Closing time of a field-accelerated filament gap

A metal filament grows from the cathode of an electrochemical metallisation cell towards the anode, fed by cations that hop across the solid electrolyte in between. At constant voltage the field rises as the gap narrows, so the growth accelerates. We derive the growth law, the time needed to close the gap, the high-field limit of that time and the correction due to backward hops, and then evaluate them for a model of Ag⁺ hopping across an AgI gap.

1. Conventions and premises

The gap between the filament tip and the anode has the width x(t), with x(0) = L. The closing time is the time at which x reaches zero. V > 0 is the potential of the anode relative to the tip, q > 0 is the charge of an ion, k is the Boltzmann constant and T is the temperature. A "forward" hop is a hop towards the tip.

P1. V and T are constant. The electrode reactions take up no voltage, so the whole of V falls across the electrolyte in the gap.

P2. Transport is one-dimensional. The mobile ions have a uniform, constant number density n, their charge is compensated by a fixed background, and the permittivity is uniform. By Gauss's law the field is then uniform, with the magnitude F = V/x.

P3. The ions hop independently between sites a distance a apart along the field. At zero field neighbouring sites are separated by a barrier of height U, whose top lies midway between them and is not displaced by the field. The hop rate in each direction is an attempt frequency ν times the Boltzmann factor of the barrier in that direction.

P4. Each ion carried to the tip by the drift flux is reduced there and adds one atom to a metal of atomic number density N. The electrolyte gives way to the metal without resistance. The anode replaces the ions, and its surface stays in place. We write f = n/N.

P5. The width x is a continuous variable, and the growth law that follows from P1 to P4 is continued down to x = 0. The hopping picture of P3 requires a gap of at least one hop distance and a positive forward barrier. We call x* the smallest width that meets both demands and require L > x*. The share of the closing time that is spent below x* is found in section 5.

2. The growth law

An ion that moves a distance d towards the tip lowers its electrostatic energy by qFd. The top of the barrier lies a/2 ahead of the ion for a forward hop and a/2 behind it for a backward hop. The two barriers are therefore U − qFa/2 and U + qFa/2, and by P3 the rates are

Γ₊ = ν exp[−(U − qFa/2)/(kT)],
Γ₋ = ν exp[−(U + qFa/2)/(kT)].   (1)

With F = V/x the forward barrier is positive for x > qaV/(2U), so x* is the larger of a and qaV/(2U).

Each plane of sites holds na ions per unit area. The net flux between two neighbouring planes is thus na(Γ₊ − Γ₋) = nv, where the drift velocity is

v = a(Γ₊ − Γ₋) = 2aν exp[−U/(kT)] sinh[qaF/(2kT)].   (2)

In a time dt an area A of the tip receives nvA dt atoms. By P4 they occupy the volume nvA dt/N, so the tip advances by fv dt and the gap shrinks by the same amount: dx/dt = −fv. We insert F = V/x and define a length b and a speed v₀ by

b = qaV/(2kT),   v₀ = f a ν exp[−U/(kT)].   (3)

Both are constant during the growth, by P1 to P4. The growth law is

dx/dt = −2v₀ sinh(b/x) = −v₀ exp(b/x) [1 − exp(−2b/x)].   (4)

The term exp(−2b/x) in the bracket is the ratio Γ₋/Γ₊. Dropping the backward hops gives the forward-hop law

dx/dt = −v₀ exp(b/x).   (5)

We solve (5) first. Section 6 builds the solution of (4) from it and bounds the difference between the two. Throughout we use the dimensionless initial field

β = b/L = qaV/(2kTL),   (6)

which is the lowering of the forward barrier at t = 0 in units of kT.

3. Closing time under the forward-hop law

The right side of (5) is negative for every x > 0. Hence x falls monotonically and can serve as the variable of integration:

dt = −(1/v₀) exp(−b/x) dx.

Let τ(x) be the time that remains until closure when the gap has the width x. Integration from that width down to zero gives

τ(x) = (1/v₀) ∫₀^x exp(−b/ξ) dξ.   (7)

The integrand lies between 0 and 1, so the integral converges. The closing time t_c = τ(L) is finite and smaller than L/v₀, and the gap passes through the width x at the time τ(L) − τ(x).

To evaluate t_c, substitute u = b/ξ, so that dξ = −(b/u²) du. The limit ξ → 0 becomes u → ∞, and ξ = L becomes u = β. Reversing the limits removes the minus sign:

t_c = (b/v₀) ∫_β^∞ exp(−u) u⁻² du.   (8)

Integrate by parts, with −1/u as the antiderivative of u⁻² and −exp(−u) as the derivative of exp(−u):

∫_β^∞ exp(−u) u⁻² du = [−exp(−u)/u]_β^∞ − ∫_β^∞ exp(−u) u⁻¹ du.

The boundary term vanishes at infinity and contributes exp(−β)/β at the lower limit. The remaining integral is the exponential integral, defined for z > 0 by

E₁(z) = ∫_z^∞ exp(−u) u⁻¹ du.   (9)

Thus t_c = (b/v₀)[exp(−β)/β − E₁(β)]. Since b/β = L, the closing time is

t_c = (1/v₀) [L exp(−b/L) − b E₁(b/L)].   (10)

Check by differentiation. By (9), dE₁/dz = −exp(−z)/z, and dβ/dL = −β/L. The derivative of L exp(−b/L) with respect to L is (1 + β) exp(−β), and that of b E₁(b/L) is β exp(−β). Their difference is exp(−β), so dt_c/dL = exp(−b/L)/v₀, as (7) demands.

A shorter form uses the exponential integral of second order,

E₂(z) = ∫₁^∞ exp(−zw) w⁻² dw.

The substitution u = βw in (8), compared with (10), gives

t_c = (L/v₀) E₂(β),   E₂(β) = exp(−β) − β E₁(β).   (11)

The closing time in units of L/v₀ is therefore a function of the single variable β.

4. The limit b ≫ L

In (8) put u = β(1 + s), which takes the factor exp(−β) out of the integral:

t_c = (L/v₀) exp(−β) J(β),   J(β) = ∫₀^∞ exp(−βs) (1 + s)⁻² ds.   (12)

For s > 0 we have 1 < 1 + s < exp(s), and therefore

exp(−2s) < (1 + s)⁻² < 1.

Multiplying by exp(−βs) and integrating over s gives

1/(β + 2) < J(β) < 1/β.   (13)

Define t_∞ as the value of (12) with J replaced by its upper bound 1/β:

t_∞ = (L/v₀) exp(−β)/β = [L²/(b v₀)] exp(−b/L).   (14)

Then (13) reads

β/(β + 2) < t_c/t_∞ < 1.   (15)

The lower bound tends to 1 as β → ∞. Hence t_c/t_∞ → 1, and (14) is the closing time for b ≫ L. At any finite β it overestimates t_c, by a fraction smaller than 2/β.

The first correction follows from two identities, each verified by multiplying out:

(1 + s)⁻² − (1 − 2s) = s²(3 + 2s)/(1 + s)²,
(1 − 2s + 3s²) − (1 + s)⁻² = s³(4 + 3s)/(1 + s)².

Both right sides are positive for s > 0, so (1 + s)⁻² lies between 1 − 2s and 1 − 2s + 3s². The integrals of exp(−βs), s exp(−βs) and s² exp(−βs) from 0 to ∞ are 1/β, 1/β² and 2/β³. Since t_c/t_∞ = βJ(β), it follows that

1 − 2/β < t_c/t_∞ < 1 − 2/β + 6/β².   (16)

The leading relative correction to (14) is thus −2L/b.

To display the voltage dependence, write β = V/V₀ with V₀ = 2kTL/(qa). The speed v₀ does not depend on V, so (14) becomes

t_∞ = (L/v₀) (V₀/V) exp(−V/V₀).   (17)

In this limit each increase of the voltage by V₀ shortens the closing time by a factor e, and by a further factor (V + V₀)/V from the prefactor.

5. Where the time is spent

Equation (12) holds for any starting width, so τ(x) = (x/v₀) exp(−b/x) J(b/x). The fraction of the closing time that remains at the width x is

τ(x)/t_c = (x/L) exp(β − b/x) J(b/x)/J(β).   (18)

Introduce the length ℓ = L²/b = L/β and let the tip have advanced by yℓ, with y fixed and smaller than β. Then x = L(1 − y/β) and

b/x − β = y/(1 − y/β).

As β → ∞ this difference tends to y, the ratio x/L tends to 1, and by (13) the ratio of the two J tends to 1. Therefore

τ(L − yℓ)/t_c → exp(−y).   (19)

In this limit, taken at fixed y, the advance yℓ is a vanishing fraction of L, and over this initial stretch the remaining time falls by a factor e for each advance ℓ. This explains the form of (14): t_∞ is the time needed to cover the distance ℓ at the initial speed v₀ exp(b/L).

Equation (18) also bounds the part of t_c that rests on the continuation in P5. The integrand of J decreases as its argument grows, so J(b/x*) < J(β), and

τ(x*)/t_c < (x*/L) exp[−(b/x* − b/L)].   (20)

6. Backward hops

Separating the variables in the two-way law (4) gives the closing time

t_s = (1/v₀) ∫₀^L dx/[2 sinh(b/x)].   (21)

For u = b/x > 0 the geometric series yields

1/(2 sinh u) = exp(−u)/[1 − exp(−2u)] = Σ exp[−(2m + 1)u],   (22)

with the sum over m = 0, 1, 2, … All terms are positive, so by the monotone convergence theorem the series may be integrated term by term. Each term gives the integral of section 3 with b replaced by (2m + 1)b. By (11),

t_s = (L/v₀) [E₂(β) + E₂(3β) + E₂(5β) + …].   (23)

The first term is t_c. If the series (22) is cut off after M terms, the remainder is exp(−2Mu) times the whole sum. Since u ≥ β throughout the gap, the first M terms of (23) miss less than the fraction exp(−2Mβ) of t_s. The case M = 1 gives

t_c < t_s < t_c/[1 − exp(−2β)].   (24)

So t_s exceeds t_c by less than a chosen fraction ε of t_c whenever

β ≥ ½ ln(1 + 1/ε).   (25)

By (15) and (24) together, t_s/t_∞ also tends to 1 as β → ∞. The two approximations improve at different rates: the error of dropping the backward hops falls at least as fast as exp(−2β), whereas the error of replacing (10) by (14) falls as 2/β.

For weak fields we need another pair of bounds. From sinh u > u we have 1/(2 sinh u) < 1/(2u). From 1 − exp(−2u) < 2u and exp(−u) > 1 − u, the middle form of (22) is larger than (1 − u)/(2u). With u = b/x,

x/(2b) − 1/2 < 1/[2 sinh(b/x)] < x/(2b).

Inserting these bounds in (21) and integrating from 0 to L gives

(1 − 2β) t_lin < t_s < t_lin,   t_lin = L²/(4b v₀).   (26)

Hence t_s/t_lin → 1 as β → 0. Linearising (2) gives v = μF with the mobility μ = qa²ν exp[−U/(kT)]/(kT), and with (3) we find t_lin = L²/(2fμV). The two-way closing time therefore diverges as 1/V when the voltage is removed. The forward-hop time t_c stays below L/v₀, because (5) omits the backward hops that cancel the forward ones at zero field.

In summary, under P1 to P5 the closing time is (23) for every β > 0. It reduces to (10) when exp(−2β) ≪ 1, and further to (14) when β ≫ 1.

7. Numerical illustration: Ag⁺ across an AgI gap

Take ions of one elementary charge, a gap L = 2 nm, a voltage V = 0.1 V and a temperature T = 300 K. The electrolyte is represented by a model with four assumed parameters: a hop distance a = 0.3 nm, a barrier U = 0.5 eV, an attempt frequency ν = 10¹² s⁻¹ and a density ratio f = 0.01. The results below belong to this model and are not measured properties of AgI.

Scales. The thermal energy is kT = 25.9 meV. The initial field is V/L = 0.500 MV/cm, and it lowers the forward barrier by 7.50 meV. Equations (3) and (6) give

b = 0.580 nm,
β = 0.290,
V₀ = 0.345 V,
v₀ = 12.0 nm/s,
L/v₀ = 167 ms.

The forward barrier is positive for x > qaV/(2U) = 0.0300 nm. This is less than a, so x* = a, and the requirement L > x* of P5 is met.

Forward-hop law. With exp(−β) = 0.7482 and E₁(β) = 0.9306, the two terms in the bracket of (10) are

L exp(−b/L) = 1.496 nm,   b E₁(b/L) = 0.540 nm.

Their difference, divided by v₀, is

t_c = 80.0 ms.

High-field form. Equation (14) gives t_∞ = 431 ms, which is 5.39 times t_c. Here b is smaller than L, so the condition b ≫ L is not met. The ratio t_c/t_∞ = 0.185 lies between 0.127 and 1, as (15) requires.

Backward hops. At the start the ratio of backward to forward hops is exp(−2β) = 0.560, and (24) places t_s between 80.0 ms and 182 ms. By (25), agreement of t_s and t_c within 1 % is guaranteed for β ≥ 2.31, that is for V ≥ 0.795 V. The applied voltage is lower than this, so we sum (23). Its first four terms are

E₂(β) = 0.4782,
E₂(3β) = 0.1803,
E₂(5β) = 0.0782,
E₂(7β) = 0.0361.

The first 40 terms add up to 0.8070 and miss less than the fraction 8.3 × 10⁻¹¹ of the full sum. Multiplying by L/v₀ gives t_s = 135 ms. The weak-field bound (26) is t_lin = 144 ms, which lies 6.8 % above t_s.

Distribution of the time. Equation (23), applied with L/2 and with a as starting widths, shows that the first half of the gap takes 78 % of t_s and that the last stretch, below x* = a, takes 0.77 %. The latter is the share that rests on the continuation in P5.

Result. At 0.1 V the model gap closes in t_s = 135 ms. The forward-hop formula (10) gives t_c = 80.0 ms, and the backward hops lengthen this time by the factor 1.69. That factor depends on β alone, so it is independent of the assumed U, ν and f.

The closing time t_s is plotted against the voltage together with its three approximations, for L = 2 nm, T = 300 K and the same assumed a, U, ν and f. At low voltage t_s follows t_lin and grows as 1/V, while t_c stays below L/v₀ = 167 ms; above V₀ = 0.345 V, where β = 1, t_s merges with t_c, and from 0.795 V on their agreement within 1 % is guaranteed. The high-field form t_∞ lies above both and approaches them much more slowly.

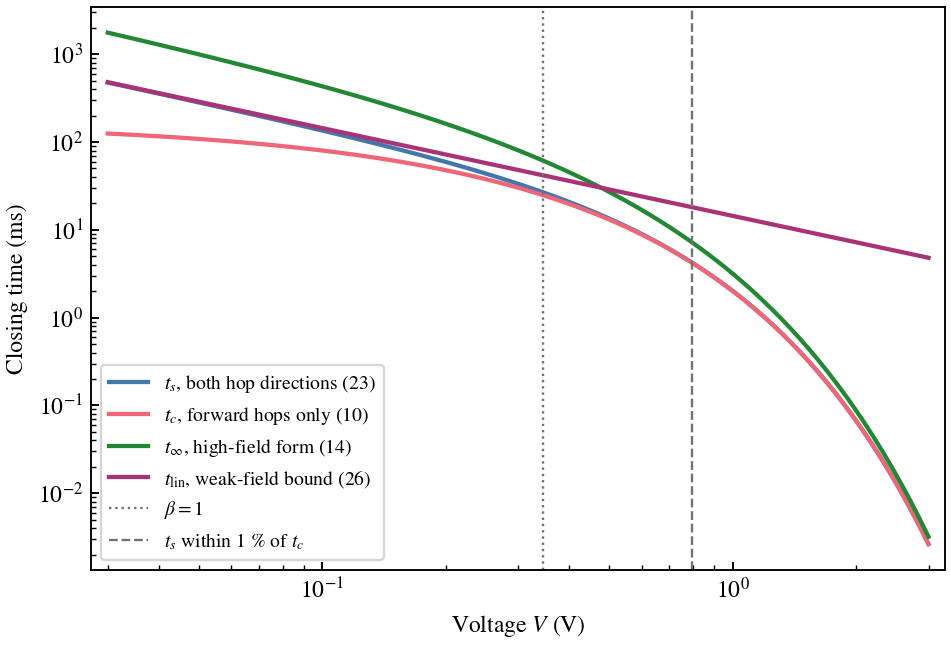

